# Squeeze-film touchdown time of a wafer

A flat circular wafer of radius $R$ is pressed at mean pressure $P$ through a slurry film of viscosity $\mu$ onto a smooth impermeable pad. The time it takes to sink from gap $h_1$ to a smaller gap $h_2$ is

$$t=\frac{3\mu R^2}{4P}\left(\frac{1}{h_2^2}-\frac{1}{h_1^2}\right).$$

The derivation finds the flow driven by a pressure gradient, fixes that gradient by volume conservation, and balances the resulting film force against the load.

## Premises and conventions

1. The wafer and the pad are rigid, smooth and impermeable, and they stay parallel. The wafer neither rotates nor slides.
2. The slurry is an incompressible Newtonian liquid of constant viscosity $\mu$ and density $\rho$. It fills the gap and does not slip on either surface.
3. The gap is thin, $(h/R)^2\ll 1$, and the sinking is slow, $\rho V h/\mu\ll 1$, where $V=-\mathrm{d}h/\mathrm{d}t>0$ is the sinking speed.
4. The pressure $p$ is measured relative to the hydrostatic pressure at the same height outside the rim, so gravity drops out of the flow equations. At the rim, $p(R)=0$.
5. The load is constant. $P$ is the net downward force, with weight and buoyancy included, divided by the wafer area $\pi R^2$.
6. The inertia of the wafer and its carrier is neglected, so the film force equals the load at every instant.

The coordinate $r$ runs outward from the wafer axis, and $z$ runs upward from the pad at $z=0$ to the wafer at $z=h(t)$. The radial and vertical velocities are $u$ and $w$.

## Step 1: Reduce the flow equations

Incompressibility in axial symmetry reads

$$\frac{1}{r}\frac{\partial (ru)}{\partial r}+\frac{\partial w}{\partial z}=0.$$

The vertical velocity has the scale $V$, so this equation gives $u$ the scale $VR/h$. The terms of the radial momentum equation then have these scales:

- viscous stress from variation across the gap: $\mu u/h^2\sim \mu VR/h^3$;
- viscous stress from variation along the radius: $\mu u/R^2\sim \mu V/(hR)$, smaller by the factor $(h/R)^2$;
- inertia, with the time scale $h/V$: $\rho V^2R/h^2$, smaller by the factor $\rho Vh/\mu$.

By premise 3 the first term remains and must balance the pressure gradient. The pressure therefore has the scale $\mu VR^2/h^3$.

In the vertical momentum equation, the viscous term $\mu V/h^2$ can support a pressure difference of order $\mu V/h$ across the gap. This is smaller than the pressure scale by $(h/R)^2$. Vertical inertia supports a difference of order $\rho V^2$, which is smaller by $(\rho Vh/\mu)(h/R)^2$. To leading order, $p$ depends on $r$ and $t$ alone, and

$$\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial r}.$$

## Step 2: Find the radial flow

The right-hand side does not depend on $z$. Two integrations with $u=0$ at $z=0$ and $z=h$ give

$$u=-\frac{1}{2\mu}\frac{\partial p}{\partial r}\,z(h-z).$$

The outward volume flow per unit length of circumference is

$$q=\int_0^h u\,\mathrm{d}z=-\frac{h^3}{12\mu}\frac{\partial p}{\partial r},$$

because $\int_0^h z(h-z)\,\mathrm{d}z=h^3/6$.

## Step 3: Conserve volume

The slurry inside a cylinder of radius $r$ has volume $\pi r^2h$. Both surfaces are impermeable, so the volume lost as the wafer sinks must leave through the side of the cylinder:

$$\pi r^2V=2\pi r\,q,\qquad q=\frac{rV}{2}.$$

Equating the two expressions for $q$ gives the pressure gradient

$$\frac{\partial p}{\partial r}=-\frac{6\mu V}{h^3}\,r.$$

Integration inward from the rim, where $p(R)=0$, gives

$$p(r)=\frac{3\mu V}{h^3}\left(R^2-r^2\right).$$

The pressure is highest on the axis and falls to zero at the rim. Substituting the gradient into the profile of step 2 gives $u=3Vrz(h-z)/h^3$. Integrating the incompressibility equation from the pad, where $w=0$, then gives $w=-V$ at $z=h$, as the motion of the wafer requires.

## Step 4: Integrate the pressure to a force

The normal stress on the wafer could also contain the viscous part $2\mu\,\partial w/\partial z$. On the wafer face $u=0$ at every $r$, so $\partial(ru)/\partial r=0$ there, and incompressibility gives $\partial w/\partial z=0$. The upward film force is therefore the integral of the pressure:

$$F=\int_0^R p(r)\,2\pi r\,\mathrm{d}r
=\frac{6\pi\mu V}{h^3}\left(\frac{R^4}{2}-\frac{R^4}{4}\right)
=\frac{3\pi\mu R^4V}{2h^3}.$$

Dividing by $\pi R^2$ gives the mean film pressure $3\mu R^2V/(2h^3)$. The axial pressure $3\mu R^2V/h^3$ is twice this mean.

## Step 5: Balance the load

Premises 5 and 6 require $F=\pi R^2P$. Solving for the sinking speed gives

$$V=-\frac{\mathrm{d}h}{\mathrm{d}t}=\frac{2Ph^3}{3\mu R^2}.$$

At constant load the speed falls as the cube of the gap. Since the axial pressure is twice the mean, it stays at $2P$ throughout the descent.

## Step 6: Integrate over the gap

The chain rule turns the equation of motion into one with a constant right-hand side:

$$\frac{\mathrm{d}}{\mathrm{d}t}\left(\frac{1}{h^2}\right)
=-\frac{2}{h^3}\frac{\mathrm{d}h}{\mathrm{d}t}
=\frac{4P}{3\mu R^2}.$$

Thus $1/h^2$ grows linearly in time. Integrating from $h=h_1$ at time zero to $h=h_2$ at time $t$ gives

$$\frac{1}{h_2^2}-\frac{1}{h_1^2}=\frac{4Pt}{3\mu R^2},$$

and therefore

$$\boxed{t=\frac{3\mu R^2}{4P}\left(\frac{1}{h_2^2}-\frac{1}{h_1^2}\right)}.$$

Solved for the gap at time $t$, the same relation reads

$$h(t)=\frac{h_1}{\sqrt{1+4Ph_1^2t/(3\mu R^2)}}.$$

## What the result implies

**Touchdown needs a finite gap.** As $h_2\to0$, the time grows without bound. Within these premises the surfaces do not meet in a finite time, so "touchdown" means reaching a chosen gap $h_2>0$.

**The starting gap has a bounded effect.** As $h_1\to\infty$ in the formula, the time approaches

$$t_\infty=\frac{3\mu R^2}{4Ph_2^2}.$$

For every finite $h_1$ the formula gives a shorter time than this.

**The last halving dominates.** Sinking from $2h_2$ to $h_2$ takes $\tfrac34t_\infty$. This is at least three quarters of the total time for any start at $h_1\ge 2h_2$.

**The radius exponent depends on what is held fixed.** At fixed mean pressure, $t\propto R^2$. At fixed total force $F=\pi R^2P$, the prefactor becomes $3\pi\mu R^4/(4F)$, so $t\propto R^4$.

## Numerical illustration: a sapphire wafer in viscous slurry

A sapphire wafer of diameter 100 mm, and hence radius $R=$ 50 mm, is pressed at $P=$ 40 kPa. The slurry is a model liquid with an assumed viscosity of 0.05 Pa s and an assumed density of 1100 kg/m³. The wafer starts at $h_1=$ 100 µm, and touchdown is defined as $h_2=$ 5 µm. The wafer is treated as rigid, so no elastic constant of sapphire enters.

The thin-gap and slow-sinking conditions are most demanding at the start, because $(h/R)^2$ grows as $h^2$ and, with the speed from step 5, $\rho Vh/\mu$ grows as $h^4$. At $h_1$ their values are

$$\left(\frac{h_1}{R}\right)^2= 4.00 × 10⁻⁶,\qquad \frac{\rho V h_1}{\mu}= 4.69 × 10⁻⁴.$$

Both are below one thousandth, so premise 3 holds throughout the descent.

The touchdown time is

$$t=\frac{3\mu R^2}{4P}\left(\frac{1}{h_2^2}-\frac{1}{h_1^2}\right)= 93.5\ \text{s}.$$

The same formula, with each intermediate gap in place of $h_2$, gives the course of the descent:

| Gap (µm) | Time since start (s) | Sinking speed (µm/s) |
|---:|---:|---:|
| 100 | 0 | 213 |
| 50 | 0.703 | 26.7 |
| 20 | 5.62 | 1.71 |
| 10 | 23.2 | 0.213 |
| 5 | 93.5 | 0.0267 |

The final halving of the gap, from 10 µm to 5 µm, takes 70.3 s, or 75.2 % of the total. These times belong to the model slurry with the assumed viscosity, and they scale in proportion to that viscosity.

The gap $h$ is plotted against the time since the start on logarithmic axes, for starting gaps of 100 µm, 50 µm and 20 µm, with $R=$ 50 mm, $P=$ 40 kPa and $\mu=$ 0.05 Pa s held fixed. The curves begin far apart but draw together as the wafer sinks, and they reach the touchdown gap $h_2=$ 5 µm at times between 87.9 s and 93.5 s.

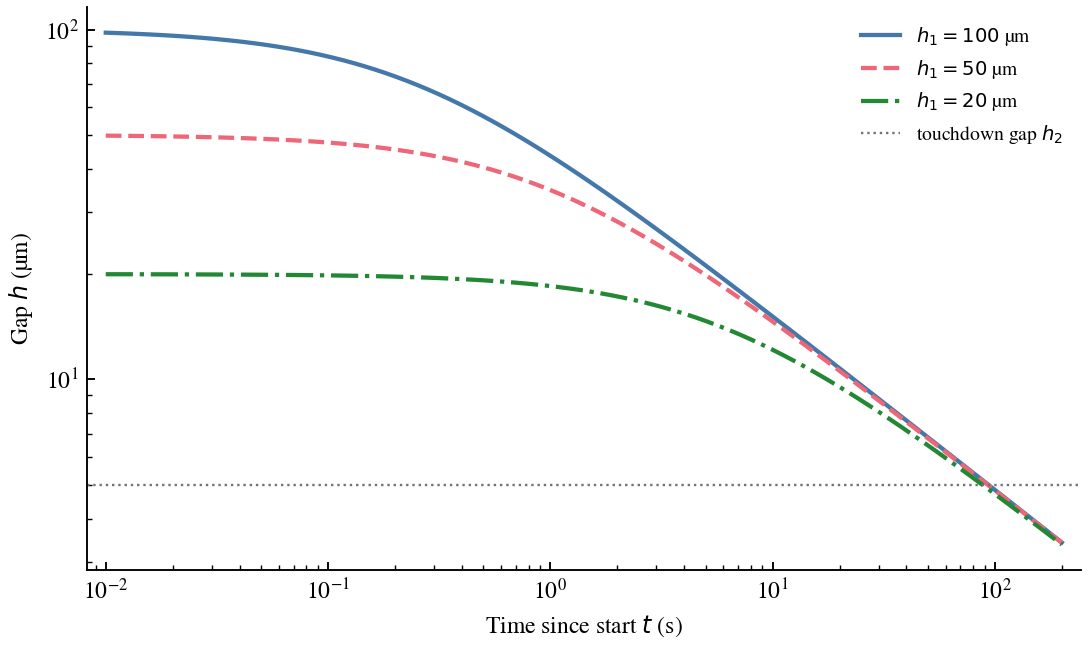

